# Accidental degeneracy of the square and cubic box

## Statement

A particle of mass $m^*$ moves in a box of side $L$ with infinitely high walls. Spin is left out. With $\varepsilon=\pi^2\hbar^2/(2m^*L^2)$ the levels are $\varepsilon(n^2+m^2)$ in the square and $\varepsilon(n_1^2+n_2^2+n_3^2)$ in the cube, with quantum numbers $1,2,3,\dots$

**Square, group $C_{4v}$.** For $n\neq m$ the states $|nm\rangle$ and $|mn\rangle$ span

| Quantum numbers $n,m$ | Representation | Origin of the degeneracy |
|---|---|---|
| one odd, one even | $E$ | geometry |
| both odd | $A_1+B_1$ | separability |
| both even | $A_2+B_2$ | separability |

A perturbation $\lambda V$ with the symmetry of the square splits the last two kinds of pair, to first order in $\lambda$, by

$$\Delta=2|\lambda|\,|w|,\qquad w=\langle nm|V|mn\rangle, \tag{1}$$

provided that the level contains no further state. The splitting vanishes if $V$ is separable, $V=u(x)+u(y)$.

**Arithmetic coincidences.** Since $1+49=25+25$, the level $50\,\varepsilon$ holds $|17\rangle$, $|71\rangle$ and $|55\rangle$. This further degeneracy follows neither from geometry nor from separability.

**Cube, group $O_h$.** The states obtained by permuting three quantum numbers span

| Quantum numbers | All odd | All even | One even, two odd | One odd, two even |
|---|---|---|---|---|
| all equal | $A_{1g}$ | $A_{2u}$ | – | – |
| two equal | $A_{1g}+E_g$ | $A_{2u}+E_u$ | $T_{1u}$ | $T_{2g}$ |
| all different | $A_{1g}+A_{2g}+2E_g$ | $A_{1u}+A_{2u}+2E_u$ | $T_{1u}+T_{2u}$ | $T_{1g}+T_{2g}$ |

In the last two columns, "two equal" means that the two numbers of like parity are equal.

## Premises and conventions

The origin is the centre of the box, and the axes are parallel to its edges. The normalised one-dimensional functions are real:

$$\varphi_n(x)=\sqrt{\tfrac2L}\,\sin\!\left[n\pi\left(\tfrac xL+\tfrac12\right)\right],\qquad -\tfrac L2<x<\tfrac L2 .$$

The product states are $\langle xy|nm\rangle=\varphi_n(x)\varphi_m(y)$. In $C_{4v}$ the mirrors $\sigma_v$ contain the coordinate axes and the mirrors $\sigma_d$ contain the diagonals. Thus $x^2-y^2$ belongs to $B_1$ and $xy$ to $B_2$. The perturbation $V$ is a real function of position, invariant under the group of the box.

## Proof for the square

**Step 1: action of the group.** Replacing $x$ by $-x$ turns the argument of the sine into $n\pi$ minus its former value, so

$$\varphi_n(-x)=(-1)^{n+1}\varphi_n(x). \tag{2}$$

Let $\sigma_x$ reverse $x$, and let $\sigma_d$ exchange $x$ and $y$. These two operations generate $C_{4v}$, and

$$\sigma_x|nm\rangle=(-1)^{n+1}|nm\rangle,\qquad \sigma_d|nm\rangle=|mn\rangle .$$

**Step 2: mixed parity.** In the basis $|nm\rangle,|mn\rangle$, $\sigma_x$ is diagonal with entries of opposite sign. An invariant line would therefore have to be spanned by one of the two basis states. But $\sigma_d$ exchanges these states, so no invariant line exists. The representation is irreducible and two-dimensional, hence $E$.

**Step 3: equal parity.** Now $\sigma_x$ multiplies both states by the same sign $s=(-1)^{n+1}$. The combinations

$$|\pm\rangle=\frac{|nm\rangle\pm|mn\rangle}{\sqrt2}$$

are eigenvectors of $\sigma_x$ with eigenvalue $s$ and of $\sigma_d$ with eigenvalue $\pm1$. Each spans a one-dimensional representation:

- $n,m$ odd, $s=+1$: $|+\rangle$ is $A_1$ and $|-\rangle$ is $B_1$.
- $n,m$ even, $s=-1$: $|+\rangle$ is $B_2$ and $|-\rangle$ is $A_2$.

**Step 4: separability joins them.** Let $H=h_x+h_y$ with the same one-dimensional operator $h$ on both axes, and $h\varphi_n=e_n\varphi_n$. Then $K=h_x-h_y$ commutes with $H$, changes sign under $\sigma_d$, and gives

$$K|\pm\rangle=(e_n-e_m)|\mp\rangle .$$

For $e_n\neq e_m$, $K$ carries one combination into the other without changing the energy. Both therefore have energy $e_n+e_m$, although they belong to different representations of $C_{4v}$. The argument holds for every such $h$, so adding $u(x)+u(y)$ to the box keeps this degeneracy.

**Step 5: splitting.** Invariance under $\sigma_d$ gives $\langle nm|V|nm\rangle=\langle mn|V|mn\rangle=d$. Since all functions are real, the matrix of $V$ in the pair is

$$\begin{pmatrix} d&w\\ w&d\end{pmatrix},\qquad V_\pm=d\pm w .$$

First-order degenerate perturbation theory gives the shifts $\lambda(d\pm w)$, whose difference is (1). Three cases follow.

- Mixed parity: invariance under $\sigma_x$ requires $w=(-1)^{n+m}w=-w$, so $w=0$.
- Separable $V$: $\langle nm|u(x)|mn\rangle=\langle n|u|m\rangle\langle m|n\rangle=0$, and likewise for $u(y)$, so $w=0$.
- Non-separable example: let $V=c(x)c(y)$ with $c(x)=\cos(2\pi x/L)$. Because $\varphi_1\propto\cos(\pi x/L)$ and $\varphi_3\propto-\cos(3\pi x/L)$ with the same positive factor, $\langle1|c|3\rangle=-\tfrac12$. For the pair $(1,3)$ this gives $w=\tfrac14$, so the symmetry of the square does not protect the degeneracy.

**Step 6: the level $50\,\varepsilon$.** Let $d$ and $w$ refer to the pair $(1,7)$, and put $k=\langle17|V|55\rangle$, $f=\langle55|V|55\rangle$. By $\sigma_d$, $\langle71|V|55\rangle=k$ as well. The $B_1$ state $|-\rangle$ does not couple to $|55\rangle$ and has $V_-=d-w$. The two $A_1$ states $|+\rangle$ and $|55\rangle$ give the matrix

$$\begin{pmatrix} d+w&\sqrt2\,k\\ \sqrt2\,k&f\end{pmatrix},$$

which replaces (1) for this level.

A separable perturbation shows that the coincidence is of a different kind. Take $V=(x^2+y^2)/L^2$. Orthogonality of $\varphi_1,\varphi_5,\varphi_7$ gives $w=k=0$. Integration gives

$$\frac{\langle n|x^2|n\rangle}{L^2}=\frac1{12}-\frac1{2\pi^2n^2},$$

and therefore

$$f-d=\frac1{2\pi^2}\left(1+\frac1{49}-\frac2{25}\right)>0 .$$

The state $|55\rangle$ separates from the pair, while $|17\rangle$ and $|71\rangle$ stay together.

## Proof for the cube

The group $O_h$ consists of the permutations of $x,y,z$ combined with sign changes of the coordinates. By (2), reversing one coordinate multiplies a product state by $+1$ if its quantum number on that axis is odd, and by $-1$ if it is even.

**All of one parity.** If all numbers are odd, sign changes act as the identity, and the representation is that of the permutation group $S_3$. Its irreducible representations $A_1,A_2,E$ correspond to $A_{1g},A_{2g},E_g$.

- All equal: one invariant state, $A_{1g}$.
- Two equal: the characters for the identity, the three exchanges and the two cyclic permutations are $3,1,0$. Reduction gives $A_{1g}+E_g$.
- All different: the characters are $6,0,0$, the regular representation, which gives $A_{1g}+A_{2g}+2E_g$.

If all numbers are even, each reversal contributes a further factor $-1$, as for the function $xyz$ of species $A_{2u}$. Multiplication by $A_{2u}$ gives the second column of the table.

**One number of different parity.** Call this number $p$ and the others $a,b$. The states with $p$ on the $x$, $y$ and $z$ axis have different signs under the reversals, and permutations carry them into each other. With $p$ on $z$, combinations symmetric or antisymmetric in $a,b$ transform as follows:

- $p$ even: as $z$ ($T_{1u}$) or $z(x^2-y^2)$ ($T_{2u}$).
- $p$ odd: as $xy$ ($T_{2g}$) or $xy(x^2-y^2)$ ($T_{1g}$).

For $a=b$ the antisymmetric combination vanishes. This completes the table.

**Splittings.** For two equal numbers $n$ and a third number $m$ of the same parity, permutations make all diagonal elements of $V$ equal to $d$ and all off-diagonal elements equal to $w_3=\langle mnn|V|nmn\rangle$. The symmetric vector $(1,1,1)$ has eigenvalue $d+2w_3$. The two vectors orthogonal to it have $d-w_3$. Hence

$$\Delta_3=3|\lambda|\,|w_3| . \tag{3}$$

For different $a,b$ and $p$ of the other parity, reversals forbid coupling between different positions of $p$. Each position leaves the two-state matrix of Step 5, so the two triplets split by $2|\lambda|\,|\langle abp|V|bap\rangle|$. Both results require that the level contains no other set of quantum numbers. The level $27\,\varepsilon$ violates this, since $9+9+9=25+1+1$.

## Numerical illustration: electron levels of a semiconductor nanocube

The model nanocube has one isotropic parabolic band and infinite walls. Its assumed parameters are an edge of 10 nm, an effective mass of 0.2 electron masses and a perturbation strength $V_0=$ 1 meV. They give $\varepsilon=$ 18.8 meV. The perturbation, invariant under $O_h$, is

$$\lambda V=V_0\,[c(x)c(y)+c(y)c(z)+c(z)c(x)] .$$

Its magnitude is at most $3V_0$, which is less than one fifth of $\varepsilon$. The possible sums of three squares up to 17 are 3, 6, 9, 11, 12, 14 and 17. The levels 11 and 14 each come from one set of quantum numbers, and their nearest neighbours lie at least $\varepsilon$ away.

The required integrals are $\langle1|c|1\rangle=\tfrac12$, $\langle2|c|2\rangle=\langle3|c|3\rangle=0$ and $\langle1|c|3\rangle=-\tfrac12$.

**Level 11, numbers $(1,1,3)$.** The diagonal element comes from the two axes with number 1, $\lambda d=V_0/4$. The off-diagonal element is $\lambda w_3=V_0\langle3|c|1\rangle\langle1|c|3\rangle=V_0/4$. The shifts are $3V_0/4$ for $A_{1g}$ and $0$ for $E_g$.

**Level 14, numbers $(1,3,2)$.** Here $\lambda d=0$ and $\lambda w=V_0/4$. The shifts are $+V_0/4$ for $T_{1u}$ and $-V_0/4$ for $T_{2u}$.

The plot below shows these first-order shifts against $V_0$, each measured from its own unperturbed level; they do not depend on the edge or the effective mass. Both splittings grow linearly from zero: in level 11 only $A_{1g}$ moves while $E_g$ stays in place, whereas in level 14 the two triplets move apart symmetrically.

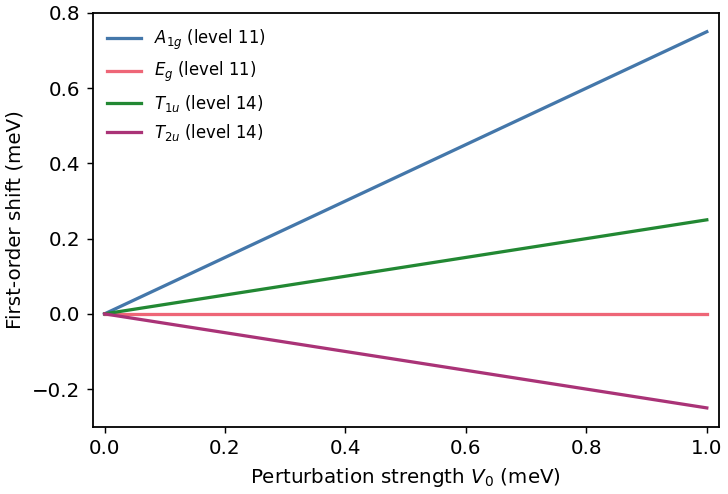

| Unperturbed level | Energy (meV) | Species | First-order energies (meV) | Splitting (meV) |
|---|---|---|---|---|
| $11\,\varepsilon$ | 206.82 | $A_{1g}$; $E_g$ | 207.57; 206.82 | 0.75 |
| $14\,\varepsilon$ | 263.22 | $T_{1u}$; $T_{2u}$ | 263.47; 262.97 | 0.50 |

The threefold level thus becomes $1+2$ and the sixfold level $3+3$: the degeneracies due to separability are lifted, and those required by $O_h$ remain.